# Which chip has the most cells?

A chip's gate oxide can be treated as $N$ equal cells, and the chip fails when its first cell breaks down. The curves are calculated for independent cells under accelerated stress, with an assumed lognormal law for the cell lifetimes.

Cover the labels in panel (b). Using steepness alone, order the four curves by $N$. Then identify a fifth batch, not drawn: its curve reaches the height of the three markers in (b) at 1500 s. What is its $N$, and where does its steepness belong in your order?

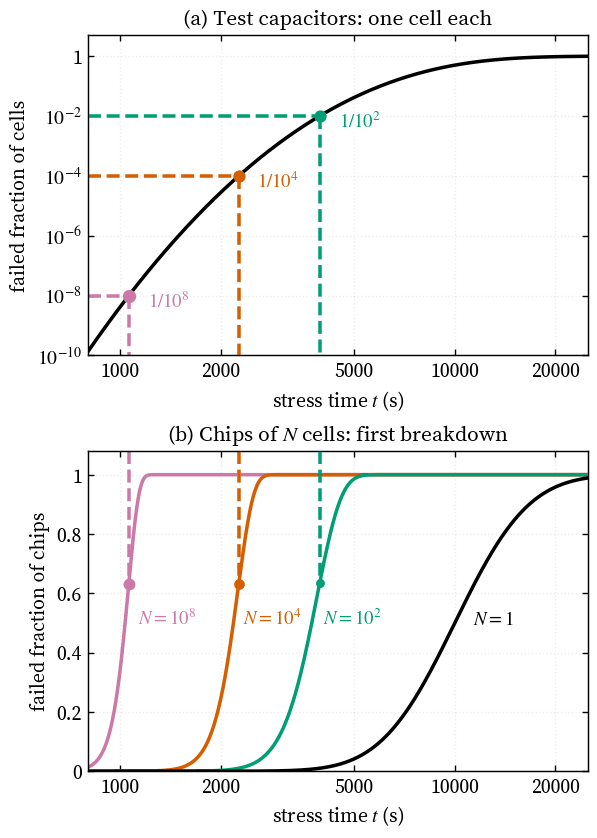

## Line of reasoning

**The order.** The steeper the curve, the more cells: pink, orange, teal, black. The cause is the bend in panel (a). Let $\Phi(t)$ be the failed fraction of cells. A chip batch goes from mostly working to mostly failed while the expected number of failed cells per chip, $N\Phi$, grows from well below one to a few. How long that takes depends on the local slope in (a).

Between the orange and teal markers, $\Phi$ rises two decades as time goes from about 2250 to 3950 s:

$$\frac{2}{\log_{10}(3950/2250)}\approx 8,$$

so roughly $\Phi\propto t^{8}$. Between pink and orange the same estimate gives about $t^{12}$. Larger chips sample the steeper, earlier part, so their failures crowd into a narrower range of $\ln t$.

**The fifth batch.** At each marker $N\Phi=1$. For large $N$, the chance that no cell has failed is then $e^{-1}$, which fixes the common height in (b). So go up from 1500 s in panel (a) to the black curve, read the fraction and invert it: $N\approx10^6$. Its steepness lies between orange and pink.

## Use it on another oxide

Suppose chips of every size gave curves of identical shape in (b), merely shifted sideways. The early part of (a) would then have to be a straight line, a power law. Weibull cells, the more usual description of gate oxides, behave this way.